\section{Conventions and premises}

In a static electron density profile that carries no mean electron flux, the cycle-averaged power delivered through the pressure force is set by the correlation of the flux with the electron temperature and with its gradient.

The plasma varies along one coordinate $x$. Its electrons have charge $-e$, mass $m$, density $n$, drift velocity $u$, flux $\Gamma=nu$ and isotropic pressure $enT$, with the temperature $T$ in volts. All quantities repeat with the rf period $2\pi/\omega$, and $\langle\cdot\rangle$ is the average over that period. With a constant momentum-transfer frequency $\nu$, the momentum balance in the electric field $E$ is
\begin{equation}\label{eq:mom}
m\left[\partial_t\Gamma+\partial_x(\Gamma u)\right]=-enE-e\,\partial_x(nT)-m\nu\Gamma .
\end{equation}
Multiplication by $u$ splits the power density given to the electrons into an inertial, an Ohmic and a pressure part:
\begin{equation}\label{eq:split}
-e\Gamma E=mu\left[\partial_t\Gamma+\partial_x(\Gamma u)\right]+P_\Omega+P_p,\qquad P_\Omega=\frac{m\nu\Gamma^2}{n},\qquad P_p=eu\,\partial_x(nT).
\end{equation}

Result 1 below uses the first of the following premises. Results 2 to 5 use all five.
\begin{itemize}
\item[(i)] The density $n(x)$ is static, positive and smooth.
\item[(ii)] The profile is periodic with period $\ell=2\pi/k$. It is written $n=n_0N$ with $N=\exp h(\xi)$ and $\xi=kx$, where $h$ is not constant and has zero mean. A prime denotes $d/d\xi$ and an overbar the mean over $\xi$. The ions are singly charged and at rest. Quasineutrality gives $n_0=n_+/(1+\alpha)$, where the positive-ion density $n_+$ and the ratio $\alpha$ of negative ions to electrons are taken at $h=0$.
\item[(iii)] Creation and loss of electrons cancel at each point and instant, so that continuity makes $\Gamma$ independent of $x$. The drive is $\Gamma=\Gamma_0\cos\omega t$, with current amplitude $J_0=e\Gamma_0$ and velocity scale $u_0=\Gamma_0/n_0$.
\item[(iv)] The temperature obeys the energy balance
\begin{equation}\label{eq:energy}
\tfrac32en(\partial_tT+u\,\partial_xT)+enT\,\partial_xu=\tfrac32e\,\partial_x(n\chi\,\partial_xT)-\tfrac32en\frac{T-T_0}{\tau}+P_\Omega .
\end{equation}
The relaxation term stands for all other energy gains and losses, which drive $T$ toward a uniform $T_0$ in a constant time $\tau$. The model is closed by the constant thermal diffusivity $\chi=5eT_0/(3m\nu)$.
\item[(v)] The modulation is weak: $T$ is expanded in $\Gamma_0$ at fixed $T_0$, and powers are kept to order $\Gamma_0^2$.
\end{itemize}

\section{Results}

\paragraph{Result 1: the cycle average.} The pressure part averages to
\begin{equation}\label{eq:avg}
\langle P_p\rangle=P_A+P_T,\qquad P_A=e\langle\Gamma T\rangle\frac{d\ln n}{dx},\qquad P_T=e\langle\Gamma\,\partial_xT\rangle .
\end{equation}
Here $P_A$ is the mean power of the ambipolar field $-T\,d\ln n/dx$, and $P_T$ is that of the field $-\partial_xT$. Both vanish if $T$ is constant in time and $\langle\Gamma\rangle=0$. At zero mean flux, ambipolar heating requires a nonzero covariance $C=\langle\Gamma T\rangle-\langle\Gamma\rangle\langle T\rangle$.

\paragraph{Result 2: similarity.} For a given shape $h$ the response depends on three groups,
\begin{equation}\label{eq:groups}
\beta=\frac{ku_0}{\omega},\qquad r=\frac{1}{\omega\tau},\qquad K=\frac{\chi k^2}{\omega}.
\end{equation}
They are the electron excursion in units of $1/k$, and the relaxation and conduction rates in units of $\omega$. The net pressure heating is
\begin{equation}\label{eq:W}
W=\overline{\langle P_p\rangle}=\overline{P_A}=P_*F(r,K),\qquad P_*=\tfrac13en_0T_0\,\omega\beta^2,
\end{equation}
with a dimensionless function $F$. The mean Ohmic heating and the ratio of the two are
\begin{equation}\label{eq:R}
W_\Omega=\tfrac12m\nu n_0u_0^2\,\overline{N^{-1}},\qquad R=\frac{W}{W_\Omega}=\frac25\,\frac{KF}{\overline{N^{-1}}}.
\end{equation}

\paragraph{Result 3: sign and ceilings.} Define
\begin{equation}\label{eq:GU}
G=\overline{h'^2/N},\qquad c=\frac{\overline{h/N}}{\overline{N^{-1}}},\qquad U=\overline{(h-c)^2/N},\qquad \sigma^2=\frac{U}{\overline{N^{-1}}},
\end{equation}
so that $\sigma^2$ is the variance of $\ln n$ with weight $1/n$. For all positive $r$ and $K$,
\begin{equation}\label{eq:bounds}
0<F\le\frac G2,\qquad KF\le U,\qquad R\le\frac25\sigma^2 .
\end{equation}

\paragraph{Result 4: a shallow ripple.} Let $h=a\cos\xi$ with $a>0$, and put $s=r+K$ and $z_j=r+j^2K+i$ for $j=1,2$. Then
\begin{equation}\label{eq:F4}
F=\frac{a^2}{2}f(s)+\frac{a^4}{16}\,\mathrm{Re}\left[\frac1{z_1}-\frac{4(z_1+K)K}{z_1^2z_2}\right]+O(a^6),\qquad f(s)=\frac{s}{1+s^2}.
\end{equation}

\paragraph{Result 5: limits for a profile of any depth.} Let $H=\overline{(h''-h'^2)^2/N}$ and $Q=\overline{N\psi^2}$, where $\psi$ is the periodic function with $N\psi'=c-h$ and $\overline{N\psi}=0$. With the other group held fixed,
\begin{align}
F&=\frac{Gr}{1+r^2}+KH\frac{1-r^2}{(1+r^2)^2}+O(K^2), && K\to0,\label{eq:smallK}\\
F&=\frac UK-\frac{rQ}{K^2}+O(K^{-3}), && K\to\infty,\label{eq:largeK}\\
F&=\frac Gr-\frac{KH}{r^2}+O(r^{-3}), && r\to\infty.\label{eq:larger}
\end{align}

\section{Proof of the cycle average}

The product rule turns the pressure part of Eq.~\eqref{eq:split} into
\begin{equation}
P_p=e\Gamma T\,\partial_x\ln n+e\Gamma\,\partial_xT .
\end{equation}
By premise (i) the factor $\partial_x\ln n$ can be taken out of the time average, which gives Eq.~\eqref{eq:avg}. If $T$ is constant in time, $T$ and $\partial_xT$ can be taken out as well. Both terms are then proportional to $\langle\Gamma\rangle$ and vanish with it. In general
\begin{equation}\label{eq:cov}
P_A=e\left(\langle\Gamma\rangle\langle T\rangle+C\right)\frac{d\ln n}{dx},
\end{equation}
which proves the statement on the covariance.

Suppose the oscillating flux is $\Gamma_0\cos\omega t$ and the fundamental of the temperature is $T_1\cos(\omega t-\phi)$. Different harmonics are orthogonal, so $C=\tfrac12\Gamma_0T_1\cos\phi$. A modulation in quadrature with the flux, or at $2\omega$, gives no ambipolar heating. A mean flux directed down the density gradient makes a negative contribution to Eq.~\eqref{eq:cov}. The two contributions are equal in size at
\begin{equation}\label{eq:meanflux}
\frac{|\langle\Gamma\rangle|}{\Gamma_0}=\frac{T_1|\cos\phi|}{2\langle T\rangle}.
\end{equation}

\section{Dimensional analysis}

A uniform flux in a static profile has $n\,\partial_xu=-\Gamma\,d\ln n/dx$: electrons that move up the gradient are compressed. This compression is the one source of first order in $\Gamma_0$ in Eq.~\eqref{eq:energy}, because advection and Ohmic heating start at second order. With $T=T_0+\mathrm{Re}(\hat Te^{i\omega t})$, the first-order equation is
\begin{equation}
\left(i\omega+\frac1\tau\right)n\hat T-\chi\frac{d}{dx}\left(n\frac{d\hat T}{dx}\right)=\frac23T_0\Gamma_0\frac{d\ln n}{dx}.
\end{equation}
After division by $n_0T_0$, this equation for $\hat T/T_0$ contains the five quantities $\omega$, $\tau$, $\chi$, $k$ and $u_0$. They involve two dimensions, length and time, and so form the three groups of Eq.~\eqref{eq:groups}. The substitution $\hat T=\tfrac23T_0\beta\,\theta(\xi)$ removes $\beta$:
\begin{equation}\label{eq:theta}
(r+i)N\theta-K(N\theta')'=h' ,
\end{equation}
with $\theta$ periodic. The covariance is $C=\tfrac13\Gamma_0T_0\beta\,\mathrm{Re}\,\theta$. Since $\Gamma$ is uniform, $P_T=e\,dC/dx$, and with $k\Gamma_0=n_0\omega\beta$,
\begin{equation}\label{eq:local}
P_A=P_*h'\,\mathrm{Re}\,\theta,\qquad P_T=P_*\,\mathrm{Re}\,\theta',\qquad F=\overline{h'\,\mathrm{Re}\,\theta}.
\end{equation}
The term $P_T$ is the derivative of a periodic function. It moves power from place to place and has zero spatial mean, which proves Eq.~\eqref{eq:W}.

Averaging $P_\Omega$ with $\langle\cos^2\omega t\rangle=1/2$ gives $W_\Omega$. The closure for $\chi$ gives $P_*=\tfrac25K\cdot\tfrac12m\nu n_0u_0^2$, and Eq.~\eqref{eq:R} follows. The inertial part of Eq.~\eqref{eq:split} consists of a term proportional to $\partial_t\Gamma^2$ and a term proportional to $\Gamma^3$. Both average to zero, so the total mean power density is $W+W_\Omega$.

\section{Proof of the sign and the ceilings}

Multiply Eq.~\eqref{eq:theta} by the complex conjugate $\theta^*$, average over $\xi$ and integrate by parts. With $X=\overline{N|\theta|^2}$ and $Y=\overline{N|\theta'|^2}$,
\begin{equation}\label{eq:ident}
\overline{h'\theta^*}=rX+KY+iX,\qquad F=rX+KY .
\end{equation}
Because $h$ is not constant, $\theta$ is not zero, and $F>0$. The net heating is the sum of a relaxation term and a conduction term.

The Cauchy--Schwarz inequality gives $|\overline{h'\theta^*}|^2\le GX$, that is, $F^2+X^2\le GX$. Hence $F^2\le X(G-X)\le G^2/4$, which is the first ceiling.

For the second, integrate the definition of $F$ by parts to obtain $F=-\overline{(h-c)\,\mathrm{Re}\,\theta'}$. The same inequality gives $F^2\le UY$, and Eq.~\eqref{eq:ident} gives $Y\le F/K$. Therefore $KF\le U$, and Eq.~\eqref{eq:R} turns this into $R\le\tfrac25\sigma^2$. This ceiling contains neither the frequency nor the period of the profile. The net pressure heating can exceed the Ohmic heating only in a profile with $\sigma^2>5/2$.

\section{The shallow ripple and its regimes}

For $h=a\cos\xi$, division of Eq.~\eqref{eq:theta} by $N$ gives
\begin{equation}
(r+i)\theta-K\theta''+Ka\sin\xi\;\theta'=-a\sin\xi+\frac{a^2}{2}\sin2\xi-\frac{a^3}{8}(\sin\xi+\sin3\xi)+O(a^4).
\end{equation}
Insert $\theta=ab_1\sin\xi+a^2b_2\sin2\xi+a^3(b_3\sin\xi+b_4\sin3\xi)+\dots$ and compare coefficients:
\begin{equation}
z_1b_1=-1,\qquad z_2b_2=\tfrac12(1-Kb_1),\qquad z_1b_3=Kb_2-\tfrac18 .
\end{equation}
The mean in Eq.~\eqref{eq:local} selects the $\sin\xi$ component, so $F=-\tfrac12\mathrm{Re}(a^2b_1+a^4b_3)+\dots$, which is Eq.~\eqref{eq:F4}. Odd powers of $a$ are absent because reversing the sign of $a$ shifts the profile by half a period.

The rest of this section keeps the leading order in $a$, where $\theta=h'/(s+i)$. At the point of steepest rise of the density, the relative temperature amplitude and its lag behind the flux are
\begin{equation}\label{eq:eta}
\eta=\frac{T_1}{T_0}=\frac{2\beta a}{3\sqrt{1+s^2}},\qquad \phi=\arctan\frac1s .
\end{equation}
For $s\ll1$ the response is adiabatic. The amplitude is at its largest, but the lag approaches $\pi/2$, and $f=s-s^3+\dots$ is small. For $s\gg1$ the response is nearly isothermal. The lag approaches zero, but the amplitude falls, and $f=s^{-1}-s^{-3}+\dots$ is small again. The crossover is at $s=1$, where $\phi=\pi/4$ and $f$ has its maximum $1/2$.

The local powers are
\begin{equation}\label{eq:ripplelocal}
P_A=P_*a^2f(s)\sin^2\xi,\qquad P_T=-P_*af(s)\cos\xi .
\end{equation}
The ambipolar heating lies on the flanks of the ripple. The term $P_T$ is of lower order in $a$, with an amplitude $2/a$ times $W$. It is positive in the density troughs and negative on the crests.

In dimensional form, with the total thermal rate $\lambda=1/\tau+\chi k^2$,
\begin{equation}\label{eq:Wdim}
W=\frac{en_0T_0u_0^2a^2k^2}{6}\,\frac{\lambda}{\lambda^2+\omega^2}.
\end{equation}
At fixed current, $W$ is independent of frequency for $\omega\ll\lambda$, has half that value at $\omega=\lambda$, and falls as $\omega^{-2}$ for $\omega\gg\lambda$.

The ratio to Ohmic heating is
\begin{equation}\label{eq:Phi}
R=\frac{a^2}{5}\Phi,\qquad \Phi=\frac{K(r+K)}{1+(r+K)^2}.
\end{equation}
Expanding $\Phi$ for small or large $s$, and in the smaller of $K/r$ and $r/K$, gives four regimes. The last column holds at fixed $J_0$, $n_0$, $T_0$ and $a$.

\begin{center}
\begin{tabular}{llll}
\hline
Regime & Condition & $\Phi$ with leading corrections & $W\propto$\\
\hline
I, adiabatic, relaxation & $K\ll r\ll1$ & $rK(1+K/r-r^2)$ & $k^2/(\omega^2\tau)$\\
II, adiabatic, conduction & $r\ll K\ll1$ & $K^2(1+r/K-K^2)$ & $k^4/(\omega^2\nu)$\\
III, isothermal, relaxation & $r\gg1,\ r\gg K$ & $(K/r)(1-K/r-r^{-2})$ & $k^2\tau$\\
IV, isothermal, conduction & $K\gg1,\ K\gg r$ & $1-r/K-K^{-2}$ & $\nu$\\
\hline
\end{tabular}
\end{center}

The derivative $\partial\Phi/\partial K=(K+s+rs^2)/(1+s^2)^2$ is positive, so $\Phi$ rises steadily toward $1$ as the period shrinks. For $r\ll1$ it passes through regimes I, II and IV, and for $r\gg1$ it passes from III to IV. Setting $\Phi=1/2$ gives $K^2=1+r^2$. The crossovers $K=r$, $s=1$ and $\Phi=1/2$ therefore lie at the periods
\begin{equation}\label{eq:lengths}
\ell_\tau=2\pi\sqrt{\chi\tau},\qquad \ell_1=2\pi\sqrt{\frac{\chi}{\omega(1-r)}},\qquad \ell_{1/2}=\frac{2\pi\sqrt{\chi/\omega}}{(1+r^2)^{1/4}},
\end{equation}
of which the second exists for $r<1$.

How does the ratio of pressure heating to Ohmic heating approach its ceiling as the period shrinks and $K$ grows? The plot shows $\Phi$ of Eq.~\eqref{eq:Phi} against $K$ at three fixed values of $r$: for $r=$ 0.01 it rises as $K$ in regime I, steepens toward $K^2$ in regime II and levels off beyond $K=1$, while for $r=1$ and $r=$ 10 it passes directly from the linear rise to the plateau. All three curves merge at $\Phi=1$ in regime IV, where the ratio no longer depends on the relaxation time.

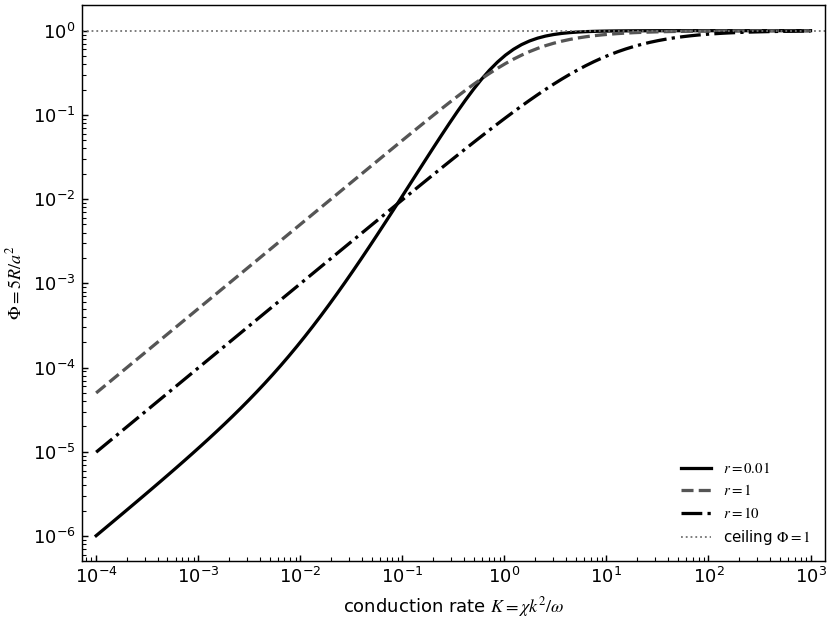

\section{Profiles of any depth}

\paragraph{Weak conduction.} Put $v=h'/N$, so that $\overline{Nv^2}=G$ and $\overline{Nv'^2}=H$. Iteration of Eq.~\eqref{eq:theta} in $K$ gives
\begin{equation}\label{eq:iter}
\theta=\frac{v}{r+i}+\frac{K\,(Nv')'}{(r+i)^2N}+O(K^2).
\end{equation}
Multiply by $h'=Nv$, average, and integrate the second term by parts. The result is $F=\mathrm{Re}[G/(r+i)-KH/(r+i)^2]+O(K^2)$, which is Eq.~\eqref{eq:smallK}. Weak conduction thus raises the heating for $r<1$ and lowers it for $r>1$. For $r\ll1$ the two terms are equal at $K=rG/H$. At $K=0$ the small-$r$ behaviour is $F=Gr(1-r^2+\dots)$, and the ceiling $G/2$ is reached at $r=1$.

The local powers at $K=0$ are
\begin{equation}
P_A=P_*f(r)\frac{h'^2}{N},\qquad \langle P_p\rangle=P_*f(r)\frac{h''}{N}.
\end{equation}
The ambipolar part follows the squared slope of $\ln n$, and the whole pressure part follows its curvature. On a stretch where the density is exponential in $x$, the term $P_T$ cancels $P_A$.

\paragraph{Fast relaxation.} Each step of the iteration in Eq.~\eqref{eq:iter} brings a further factor $1/(r+i)$, so the same series is an expansion for large $r$ at fixed $K$. Its terms through $r^{-2}$ give Eq.~\eqref{eq:larger}.

\paragraph{Strong conduction.} Insert $\theta=\psi/K+\theta_2/K^2+\dots$ in Eq.~\eqref{eq:theta}. The leading order is $-(N\psi')'=h'$. One integration gives $N\psi'=c-h$, and periodicity of $\psi$ fixes $c$ as in Eq.~\eqref{eq:GU}. The mean of Eq.~\eqref{eq:theta} requires $\overline{N\psi}=0$. The next order is $(N\theta_2')'=(r+i)N\psi$. Integration by parts gives $\overline{h'\psi}=U$ and $\overline{h'\theta_2}=-(r+i)Q$, which proves Eq.~\eqref{eq:largeK}. The ratio $R$ therefore approaches its ceiling $\tfrac25\sigma^2$ from below, with the relative deficit $rQ/(UK)$.

\paragraph{Depth of the ripple.} For $h=a\cos\xi$ the means are given by the modified Bessel functions $I_0(a)$ and $I_1(a)$:
\begin{equation}\label{eq:bessel}
\overline{N^{-1}}=I_0,\qquad G=aI_1,\qquad \sigma^2=a^2\frac{d^2\ln I_0}{da^2}=a^2\left(1-\frac{I_1}{aI_0}-\frac{I_1^2}{I_0^2}\right).
\end{equation}
The last relation holds because two derivatives of $\ln\overline{\exp(-a\cos\xi)}$ with respect to $a$ give the weighted variance of $\cos\xi$. The expansions $\ln I_0=(a/2)^2-\tfrac14(a/2)^4+\dots$ for small $a$ and $\ln I_0=a-\tfrac12\ln(2\pi a)+1/(8a)+\dots$ for large $a$ then give
\begin{equation}
\sigma^2=\frac{a^2}{2}-\frac{3a^4}{16}+\dots\quad(a\ll1),\qquad \sigma^2=\frac12+\frac1{4a}+\dots\quad(a\gg1).
\end{equation}
The leading terms cross at $a=1$. The ceiling on $R$ starts as $a^2/5$, passes through a maximum of 0.272 at $a=$ 2.5, and tends to $1/5$ for a deep ripple.

\section{Drive amplitude and electronegativity}

The second-order temperature is driven by products of two first-order quantities. It consists of a mean and a second harmonic, and neither correlates with $\cos\omega t$. Reversing the sign of $\Gamma_0$ amounts to a shift by half an rf period, so $W$ is even in $\beta$, and its first correction has relative order $\beta^2$.

In a uniform plasma, Eq.~\eqref{eq:energy} reduces to
\begin{equation}
\partial_tT+\frac{T-T_0}{\tau}=\frac{m\nu u_0^2}{3e}(1+\cos2\omega t).
\end{equation}
The mean temperature rise and the amplitude at $2\omega$, both relative to $T_0$, are
\begin{equation}\label{eq:delta}
\delta_0=\frac{5}{9}\,\frac{\beta^2}{Kr},\qquad \delta_2=\frac{5}{9}\,\frac{\beta^2}{K\sqrt{4+r^2}}.
\end{equation}
Premise (v) is the limit of small $\beta$, $\eta$ and $\delta_0$.

In the same uniform plasma, Eq.~\eqref{eq:mom} gives the field amplitude $m\Gamma_0\sqrt{\nu^2+\omega^2}/(en_0)$. The ratio of displacement current to electron current is then
\begin{equation}\label{eq:D}
D=\frac{\varepsilon_0m\omega\sqrt{\nu^2+\omega^2}}{e^2n_0},
\end{equation}
where $\varepsilon_0$ is the vacuum permittivity. Amp\`ere's law makes the sum of the two currents independent of $x$, so the uniform electron current of premise (iii) corresponds to the limit of small $D$.

Electronegativity enters through $n_0=n_+/(1+\alpha)$. Hold $J_0$, $n_+$, the profile $h$ and the other parameters fixed. Then $\beta$, $\eta$, $D$, $W$ and $W_\Omega$ all grow in proportion to $1+\alpha$, while $\delta_0$ grows as $(1+\alpha)^2$. The groups $r$ and $K$ and the ratio $R$ do not change. Both powers differ from their electropositive values by the relative amount $\alpha$, and they become proportional to $\alpha$ beyond the crossover at $\alpha=1$.

\section{Numbers for a model SF$_6$ discharge}

Consider a model of an SF$_6$ discharge driven at 27.12 MHz. All its other inputs are assumed parameters, and the results belong to the model. The assumed electron parameters are $T_0=$ 3 V, $\nu=$ 2.0 × 10⁹ s$^{-1}$ and $\tau=$ 20 ns. The assumed composition is $n_+=$ 1.0 × 10¹⁷ m$^{-3}$ with $\alpha=$ 20, and the assumed current amplitude is $J_0=$ 20 A/m$^2$. The profile is $h=a\cos\xi$ with an assumed depth $a=$ 0.5 and an assumed period $\ell=$ 10 mm.

These inputs give $n_0=$ 4.76 × 10¹⁵ m$^{-3}$, $u_0=$ 2.62 × 10⁴ m/s and $\chi=$ 440 m$^2$/s. The groups are $\beta=$ 0.0967, $r=$ 0.293 and $K=$ 1.02, so that $s=$ 1.31. By Eq.~\eqref{eq:eta} the temperature is modulated by 2.0\,\% and lags the flux by 37.3 degrees. The remaining small parameters are $\delta_0=$ 0.017, $\delta_2=$ 0.0025 and $D=$ 0.023.

The power scale is $P_*=$ 1210 W/m$^3$. The two terms of Eq.~\eqref{eq:F4} give $F=$ 0.0607, of which the $a^4$ term supplies 0.74\,\%. The net pressure heating is $W=$ 73.7 W/m$^3$, against $W_\Omega=$ 3170 W/m$^3$. Their ratio is $R=$ 0.0233, below the ceiling $\tfrac25\sigma^2=$ 0.0456.

To leading order in $a$, the redistributing term $P_T$ of Eq.~\eqref{eq:ripplelocal} has the amplitude 293 W/m$^3$. By Eq.~\eqref{eq:meanflux}, a mean flux of 0.78\,\% of $\Gamma_0$ would contribute as much to $P_A$ at the steepest point as the covariance does.

The crossover periods of Eq.~\eqref{eq:lengths} are $\ell_\tau=$ 18.6 mm, $\ell_1=$ 12.0 mm and $\ell_{1/2}=$ 9.89 mm. The assumed period lies near $\ell_{1/2}$, where $R$ is about half its ceiling. The frequency crossover $\omega=\lambda$ lies at 35.6 MHz. The table varies the period with the other inputs fixed, and takes $W$ and $R$ from both terms of Eq.~\eqref{eq:F4}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\ell$ (mm) & $K$ & $s$ & $W$ (W/m$^3$) & $R$\\
\hline
5 & 4.07 & 4.37 & 129 & 0.0407\\
10 & 1.02 & 1.31 & 73.7 & 0.0233\\
20 & 0.255 & 0.548 & 16.7 & 0.00528\\
40 & 0.0637 & 0.357 & 3.14 & 9.92 × 10⁻⁴\\
\hline
\end{tabular}
\end{center}

If $\alpha$ is raised at the assumed $J_0$, $n_+$ and $\ell$, the parameter $\delta_0$ reaches unity at $\alpha=$ 160, $\beta$ at $\alpha=$ 220 and $D$ at $\alpha=$ 930. The Ohmic temperature rise is thus the first of the three to limit the premises, and the proportionality of $W$ to $1+\alpha$ holds in this model for $\alpha\ll$ 160.